# The Sarma state at zero temperature

## Problem and conventions

The electrons of a superconducting film of volume $V$, in a magnetic field $B$ lying in the plane of the film, are described by

$$H=\sum_{k\sigma}(\xi_k-\sigma h)\,c^\dagger_{k\sigma}c_{k\sigma}-\frac{g}{V}\sum_{kk'}c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}c_{-k'\downarrow}c_{k'\uparrow}. \tag{1}$$

The band energy $\xi_k=\xi_{-k}$ is measured from a fixed chemical potential. The label $\sigma=+1$, or $\uparrow$, denotes an electron whose magnetic moment $\mu_B$ points along the field, and $h=\mu_BB\ge0$. The attraction $g>0$ acts between levels with $|\xi|<\omega_c$, where $\omega_c$ is an energy. In this range the density of states per spin and per volume is a constant, $N(0)$. Weak coupling means the limit $\omega_c\to\infty$ at fixed $h$ and fixed

$$\Delta_0=2\omega_c\,e^{-1/[gN(0)]}. \tag{2}$$

The temperature is zero. The free energy $F$ is the grand potential per volume, counted from the normal state at $h=0$. The polarisation is $P=n_\uparrow-n_\downarrow$, the difference of the spin densities. A spinodal is a field at which a local minimum of the free energy ceases to be one.

**To be shown by two methods.** For $\Delta_0/2<h<\Delta_0$ the gap equation has, besides the BCS and normal solutions, the Sarma branch

$$\Delta_S^2=\Delta_0(2h-\Delta_0),\qquad P_S=2N(0)(\Delta_0-h),\qquad F_S=N(0)\left(h^2-2h\Delta_0+\tfrac12\Delta_0^2\right). \tag{3}$$

This branch lies above the other two solutions and is the barrier between them. Its end points, $h=\Delta_0/2$ and $h=\Delta_0$, are the spinodals.

## Derivation 1: the fermion determinant at fixed field

### Step 1. Mean-field Hamiltonian

Decouple the interaction with a uniform real gap $\Delta\ge0$. In terms of the spinor $\Psi_k=(c_{k\uparrow},c^\dagger_{-k\downarrow})^T$,

$$H_{\rm MF}=\frac{V\Delta^2}{g}+\sum_k\left(\Psi_k^\dagger M_k\Psi_k+\xi_k+h\right),\qquad M_k=\begin{pmatrix}\xi_k-h&-\Delta\\-\Delta&-\xi_k-h\end{pmatrix}.$$

The eigenvalues of $M_k$ are $-h\pm E_k$ with $E_k=\sqrt{\xi_k^2+\Delta^2}$, so the quasiparticle energies are $E_k\mp h$. Let $F(\Delta,h)$ be the potential of $H_{\rm MF}$. The condition $\partial F/\partial\Delta=0$ is the gap equation $\Delta=(g/V)\sum_k\langle c_{-k\downarrow}c_{k\uparrow}\rangle$.

At $\Delta=0$ the field fills the $\uparrow$ levels with $0<\xi<h$ and empties the $\downarrow$ levels with $-h<\xi<0$. The two sets contribute equally, which gives the normal-state values

$$F_N=2N(0)\int_0^h(\xi-h)\,d\xi=-N(0)h^2,\qquad P_N=2N(0)h. \tag{4}$$

### Step 2. The potential as a frequency integral

Up to a factor independent of $\Delta$, the partition function of $H_{\rm MF}$ is $e^{-V\Delta^2/(gk_BT)}$ times the product of $\det(i\omega_n-M_k)$ over $k$ and over the Matsubara energies $\omega_n=(2n+1)\pi k_BT$. Here

$$\det(i\omega-M_k)=-\left(z^2+\xi_k^2+\Delta^2\right),\qquad z=\omega-ih.$$

As $T\to0$, the sum $k_BT\sum_n$ becomes $\int d\omega/2\pi$. Negative frequencies give the complex conjugate of positive ones. Dividing by the partition function at $\Delta=0$ therefore yields

$$F(\Delta,h)-F_N=\frac{\Delta^2}{g}-\frac{N(0)}{\pi}\,{\rm Re}\int_0^\infty d\omega\int_{-\omega_c}^{\omega_c}d\xi\,\ln\frac{z^2+\xi^2+\Delta^2}{z^2+\xi^2}. \tag{5}$$

### Step 3. Removal of the cutoff

In the weak-coupling limit, definition (2) is equivalent to

$$\frac1{gN(0)}={\rm arsinh}\frac{\omega_c}{\Delta_0}=\frac1\pi\int_0^\infty d\omega\int_{-\omega_c}^{\omega_c}\frac{d\xi}{\omega^2+\xi^2+\Delta_0^2}.$$

Differentiate (5) with respect to $\Delta$ and insert this expression for $1/g$. The real part of the difference of the two integrands falls off as $(\omega^2+\xi^2)^{-2}$, so the cutoff can be sent to infinity. With $\int_{-\infty}^\infty d\xi/(\xi^2+a^2)=\pi/a$ for ${\rm Re}\,a>0$,

$$\frac{\partial F}{\partial\Delta}=2N(0)\,\Delta\,L(\Delta),\qquad L={\rm Re}\int_0^\infty d\omega\left[\frac1{\sqrt{\omega^2+\Delta_0^2}}-\frac1{\sqrt{z^2+\Delta^2}}\right], \tag{6}$$

where the complex root has a positive real part.

### Step 4. The frequency integral

An antiderivative of the bracket is

$$\ln\left(\omega+\sqrt{\omega^2+\Delta_0^2}\right)-\ln\left(z+\sqrt{z^2+\Delta^2}\right).$$

It vanishes at infinity. Both arguments have positive real parts for $\omega>0$, so no cut is crossed, and $L$ is fixed by the lower limit.

For $\Delta\ge h$ the root tends to $\sqrt{\Delta^2-h^2}$ as $\omega\to0^+$, and $|-ih+\sqrt{\Delta^2-h^2}|=\Delta$. For $\Delta<h$ the number $z^2+\Delta^2$ approaches the negative real axis from below, since its imaginary part is $-2\omega h$. The root then tends to $-is$, with $s=\sqrt{h^2-\Delta^2}$, and the modulus is $h+s$. Hence

$$L(\Delta)=\begin{cases}\ln\dfrac{h+s}{\Delta_0},&\Delta\le h,\\[2mm]\ln\dfrac{\Delta}{\Delta_0},&\Delta\ge h.\end{cases} \tag{7}$$

### Step 5. Potential and polarisation

Integrating (6) from $\Delta=0$, where $F=F_N$, gives

$$\frac{F(\Delta,h)}{N(0)}=\begin{cases}\Delta^2\ln\dfrac{h+s}{\Delta_0}-\dfrac{\Delta^2}{2}-hs,&\Delta\le h,\\[2mm]\Delta^2\ln\dfrac{\Delta}{\Delta_0}-\dfrac{\Delta^2}{2},&\Delta\ge h.\end{cases} \tag{8}$$

To verify the first line, use $\partial s/\partial\Delta=-\Delta/s$ and $\Delta^2/(h+s)=h-s$. The terms of the derivative without a logarithm are $-\Delta(h-s)/s-\Delta+h\Delta/s=0$. The first line equals $-h^2$ at $\Delta=0$ and joins the second at $\Delta=h$.

The polarisation is $P=-\partial F/\partial h$. It vanishes for $\Delta\ge h$. For $\Delta<h$, with $\partial\ln(h+s)/\partial h=1/s$,

$$P=-N(0)\left(\frac{\Delta^2}{s}-s-\frac{h^2}{s}\right)=2N(0)s. \tag{9}$$

### Step 6. The stationary points

By (6) the gap equation is $\Delta L(\Delta)=0$. Its solution $\Delta=0$ is the normal state (4). The second line of (7) gives the BCS state, which exists for $h\le\Delta_0$ and has

$$\Delta=\Delta_0,\qquad P=0,\qquad F_{\rm BCS}=-\tfrac12N(0)\Delta_0^2.$$

The first line of (7) vanishes when $s=\Delta_0-h$. A gap with $0<\Delta<h$ requires $0<s<h$, that is, $\Delta_0/2<h<\Delta_0$. In this window

$$\Delta_S^2=h^2-(\Delta_0-h)^2=\Delta_0(2h-\Delta_0),$$

and (9) gives $P_S=2N(0)(\Delta_0-h)$. The logarithm in (8) is zero on this branch, so

$$\frac{F_S}{N(0)}=-\tfrac12\Delta_0(2h-\Delta_0)-h(\Delta_0-h)=h^2-2h\Delta_0+\tfrac12\Delta_0^2.$$

These are the three formulas (3). Subtracting the other two energies leaves perfect squares,

$$F_S-F_{\rm BCS}=N(0)(\Delta_0-h)^2,\qquad F_S-F_N=2N(0)\left(h-\tfrac12\Delta_0\right)^2, \tag{10}$$

both positive inside the window.

### Step 7. Barrier and spinodals

According to (7), $L$ decreases from $\ln(2h/\Delta_0)$ at $\Delta=0$ to $\ln(h/\Delta_0)$ at $\Delta=h$, and increases without bound thereafter. This fixes the sign of $\partial F/\partial\Delta$.

| Field | Sign of $L$ as $\Delta$ grows | Minima of $F$ | Maximum of $F$ |
|---|---|---|---|
| $h<\Delta_0/2$ | $-,+$ | $\Delta_0$ | $0$ |
| $\Delta_0/2<h<\Delta_0$ | $+,-,+$ | $0$ and $\Delta_0$ | $\Delta_S$ |
| $h>\Delta_0$ | $+$ | $0$ | none |

The Sarma solution is thus the maximum that separates the two minima. Its curvature is

$$\left.\frac{\partial^2F}{\partial\Delta^2}\right|_{\Delta_S}=-2N(0)\,\frac{2h-\Delta_0}{\Delta_0-h}<0. \tag{11}$$

As $h$ falls to $\Delta_0/2$, the maximum merges with the normal minimum, whose curvature $2N(0)\ln(2h/\Delta_0)$ changes sign there. As $h$ rises to $\Delta_0$, the maximum merges with the BCS minimum, whose lowest quasiparticle energy $\Delta_0-h$ reaches zero there. The two end points are therefore the spinodals of the normal and the BCS state.

## Derivation 2: a variational state at fixed polarisation

This route first finds the lowest energy $U(P)$ of a family of trial states with given polarisation, leaving out the Zeeman term. The field enters afterwards through a Legendre transformation.

### Step 1. Trial state

Call the two states $(k\uparrow,-k\downarrow)$ a level. Let each level in a set $\mathcal B$ hold a single $\uparrow$ electron, and let the remaining, open levels be paired:

$$|\psi\rangle=\prod_{k\in\mathcal B}c^\dagger_{k\uparrow}\prod_{k\notin\mathcal B}\left(\cos\frac{\theta_k}{2}+\sin\frac{\theta_k}{2}\,c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\right)|0\rangle.$$

A singly occupied level can neither receive nor give up a pair, so it is blocked for the interaction. The number of blocked levels per volume is $P$.

An open level has band energy $\xi(1-\cos\theta)$ and pair amplitude $\tfrac12\sin\theta$. A blocked level has band energy $\xi$. In the unpolarised normal state a level has energy $\xi-|\xi|$, which is subtracted. The interaction terms with $k=k'$ drop out of the energy per volume as $V\to\infty$. With sums written as integrals over $|\xi|<\omega_c$, the energy per volume is

$$\mathcal E=N(0)\int|\xi|\,d\xi-N(0)\int_{\rm open}\xi\cos\theta\,d\xi-gX^2,\qquad X=\frac{N(0)}2\int_{\rm open}\sin\theta\,d\xi. \tag{12}$$

### Step 2. Best angles and best blocked set

Completing a square gives the identity

$$-gX^2=\min_\Delta\left(\frac{\Delta^2}{g}-2\Delta X\right),$$

with the minimum at $\Delta=gX$, which identifies $\Delta$ as the gap. Minimisations over $\Delta$, over the angles and over $\mathcal B$ can be carried out in any order.

At fixed $\Delta$ each open level contributes $-(\xi\cos\theta+\Delta\sin\theta)$. This is least for $\cos\theta=\xi/E$ and $\sin\theta=\Delta/E$, where it equals $-E=-\sqrt{\xi^2+\Delta^2}$. Blocking a level therefore costs $E$, which grows with $|\xi|$. The best blocked set is the shell $|\xi|<w$, whose half-width follows from

$$P=2N(0)w. \tag{13}$$

What remains to be minimised over $\Delta$ is

$$W(w,\Delta)=\frac{\Delta^2}{g}+N(0)w^2+2N(0)\int_w^{\omega_c}(\xi-E)\,d\xi.$$

An antiderivative of $2(\xi-E)$ is $\xi^2-\xi E-\Delta^2\ln(\xi+E)$. For $\omega_c\to\infty$ its value at the upper limit approaches $-\Delta^2/2-\Delta^2\ln2\omega_c$. By (2), the term $\Delta^2/g$ cancels the cutoff. With $E_w=\sqrt{w^2+\Delta^2}$,

$$W(w,\Delta)=N(0)\left[\Delta^2\ln\frac{w+E_w}{\Delta_0}-\frac{\Delta^2}2+wE_w\right]. \tag{14}$$

### Step 3. Best gap

Differentiation of (14) gives

$$\frac{\partial W}{\partial\Delta}=2N(0)\,\Delta\ln\frac{w+E_w}{\Delta_0},\qquad\frac{\partial W}{\partial w}=2N(0)E_w. \tag{15}$$

The logarithm increases with $\Delta$, starting from $\ln(2w/\Delta_0)$. For $w\ge\Delta_0/2$ the minimum is therefore at $\Delta=0$, where $W=N(0)w^2$. For $w<\Delta_0/2$ it lies at $E_w=\Delta_0-w$, that is, at

$$\Delta^2=\Delta_0(\Delta_0-2w). \tag{16}$$

There $W/N(0)=-\tfrac12\Delta_0(\Delta_0-2w)+w(\Delta_0-w)=-\tfrac12\Delta_0^2+2\Delta_0w-w^2$. In terms of $P$, with $P_c=N(0)\Delta_0$,

$$U(P)=\begin{cases}-\dfrac12N(0)\Delta_0^2+\Delta_0P-\dfrac{P^2}{4N(0)},&0\le P\le P_c,\\[2mm]\dfrac{P^2}{4N(0)},&P\ge P_c.\end{cases} \tag{17}$$

The paired part is concave and the unpaired part convex. They join at $P_c$ with equal value and equal slope.

### Step 4. Legendre transformation

In the field the energy is $G(P)=U(P)-hP$, which is stationary where $h=dU/dP$. On the paired part this reads $h=\Delta_0-P/[2N(0)]$, so

$$P_S=2N(0)(\Delta_0-h).$$

The condition $0<P_S<P_c$ is the window $\Delta_0/2<h<\Delta_0$. By (13), $w=\Delta_0-h$, and (16) becomes $\Delta_S^2=\Delta_0(2h-\Delta_0)$. The energy is

$$G(P_S)=-\tfrac12N(0)\Delta_0^2+N(0)(\Delta_0-h)^2=N(0)\left(h^2-2h\Delta_0+\tfrac12\Delta_0^2\right)=F_S.$$

All three formulas (3) are recovered. The susceptibility of the branch is negative, $dP_S/dh=-2N(0)$.

### Step 5. Barrier and spinodals

Completing the squares in $G$ gives two parabolas,

$$G(P)=\begin{cases}F_S-\dfrac{(P-P_S)^2}{4N(0)},&0\le P\le P_c,\\[2mm]-N(0)h^2+\dfrac{[P-2N(0)h]^2}{4N(0)},&P\ge P_c.\end{cases} \tag{18}$$

The BCS state is the end point $P=0$. The slope there is $\Delta_0-h$, so it is a local minimum for $h<\Delta_0$ and is unstable for $h>\Delta_0$. The normal state is the vertex $P=2N(0)h$ of the second parabola. It is a local minimum when it lies beyond $P_c$, which means $h>\Delta_0/2$. For smaller fields $G$ increases for all $P$, and this minimum is absent. These are the two spinodals.

Inside the window, $G$ drops by $P_S^2/[4N(0)]=N(0)(\Delta_0-h)^2$ from $P_S$ to $P=0$. On the other side, $P_c$ lies at the distance $N(0)(2h-\Delta_0)$ from each vertex, so each parabola contributes a drop of $N(0)(2h-\Delta_0)^2/4$. The total is $2N(0)(h-\Delta_0/2)^2$, in agreement with (10).

Any continuous path of trial states from the BCS state to the normal state must pass through $P=P_S$, where its energy is at least $F_S$. The path through the optimal states never exceeds $F_S$. Hence $F_S$ is the lowest pass between the two minima within the trial family.

## Agreement of the two pictures

The Sarma state is a maximum in $\Delta$ at fixed $h$, but a minimum in $\Delta$ at fixed $P$. Both statements follow from the function

$$\Phi(w,\Delta)=W(w,\Delta)-2N(0)hw.$$

Minimising it over $\Delta$ gives $G$. Minimising it over $w\ge0$ gives, by (15), $w=s$ for $\Delta<h$ and $w=0$ otherwise, and (14) then turns into (8). The blocked shell is thus the region in which the quasiparticle energy $E-h$ is negative.

At the Sarma point, where $E_w=h$, the second derivatives are

$$\Phi_{ww}=2N(0)\frac{\Delta_0-h}{h},\qquad\Phi_{\Delta\Delta}=2N(0)\frac{\Delta_S^2}{h\Delta_0},\qquad\Phi_{w\Delta}=2N(0)\frac{\Delta_S}{h}.$$

The diagonal elements are positive, and the determinant $D=-4N(0)^2\Delta_S^2/(h\Delta_0)$ is negative, so the point is a saddle. Eliminating $w$ leaves the curvature $D/\Phi_{ww}$, which is (11). Eliminating $\Delta$ leaves $D/\Phi_{\Delta\Delta}=-2N(0)$, the curvature of the first parabola in (18) with respect to $w$.

## Numbers for a model film

The two minima have equal energy at $h=\Delta_0/\sqrt2$, the field of the first-order transition. There $\Delta_S/\Delta_0=\sqrt{\sqrt2-1}$, or 0.644. By (10), the barrier is the fraction $3-2\sqrt2$, or 0.172, of the condensation energy $N(0)\Delta_0^2/2$.

Take a model metal-nitride film described by (1), with an assumed gap $\Delta_0$ of 0.6 meV and an assumed $N(0)$ of 2.0 × 10²² eV⁻¹ cm⁻³. The model has a condensation energy of 577 J/m³. Its spinodals lie at 5.18 T and 10.4 T, and its transition at 7.33 T. Equations (3) and (10) give the following values.

| $B$ (T) | $\Delta_S$ (meV) | $P_S$ (cm⁻³) | $F_S-F_{\rm BCS}$ (J/m³) | $F_S-F_N$ (J/m³) |
|---|---|---|---|---|
| 6 | 0.238 | 1.01 × 10¹⁹ | 205 | 14.3 |
| 7.33 | 0.386 | 7.03 × 10¹⁸ | 99.0 | 99.0 |
| 9 | 0.515 | 3.16 × 10¹⁸ | 20.0 | 313 |

In the first row the normal state is the metastable one, since it has the lower barrier. In the last row the BCS state is metastable.

The plot below shows the potential (8) against the gap at the two spinodals and at the three fields of the table, for which $h/\Delta_0$ is 0.579, 0.707 and 0.868. The Sarma state is the maximum between the normal minimum at $\Delta=0$, which sinks as the field grows, and the BCS minimum at $\Delta=\Delta_0$, which stays fixed. The maximum emerges from the normal minimum at $h=\Delta_0/2$, moves to larger gaps, and merges with the BCS minimum at $h=\Delta_0$.

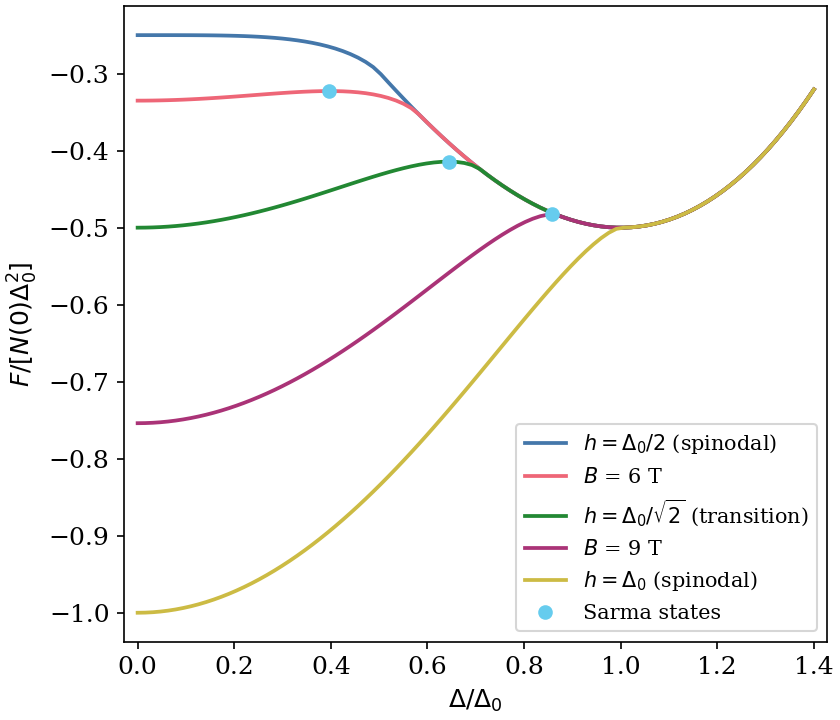

## What each route assumes

**Both routes** rest on the following premises.

- There is one band with a constant density of states and a constant attraction, in the weak-coupling limit, at zero temperature and for $V\to\infty$.
- The field is prescribed and acts through the Zeeman term of (1), which contains no orbital coupling and no scattering.
- Pairs are formed from $k\uparrow$ and $-k\downarrow$, so the gap is uniform. The barrier is accordingly an energy per volume for a uniform conversion, and the spinodals are limits of stability against uniform changes.
- Since (1) conserves $P$, comparing states of different polarisation at one field presupposes exchange of spin with a reservoir.

**Derivation 1** assumes in addition that the interaction can be replaced by a static mean field, and that stability is decided by $F(\Delta,h)$, with the quasiparticles in equilibrium at each $\Delta$. It takes $h$ as the control variable and lets $T\to0$ in the equilibrium partition function. It makes no assumption about which levels are occupied: that information comes from the branch of the complex root in Step 4.

**Derivation 2** assumes in addition the product form of the trial state, with all unpaired electrons in the $\uparrow$ state. It takes $P$ as the control variable and evaluates the full Hamiltonian, so by the variational principle $U(P)$ is an upper bound on the lowest energy at that polarisation. The position of the blocked shell is derived by minimisation. The statement that $F_S$ is the lowest pass refers to paths within this family of states.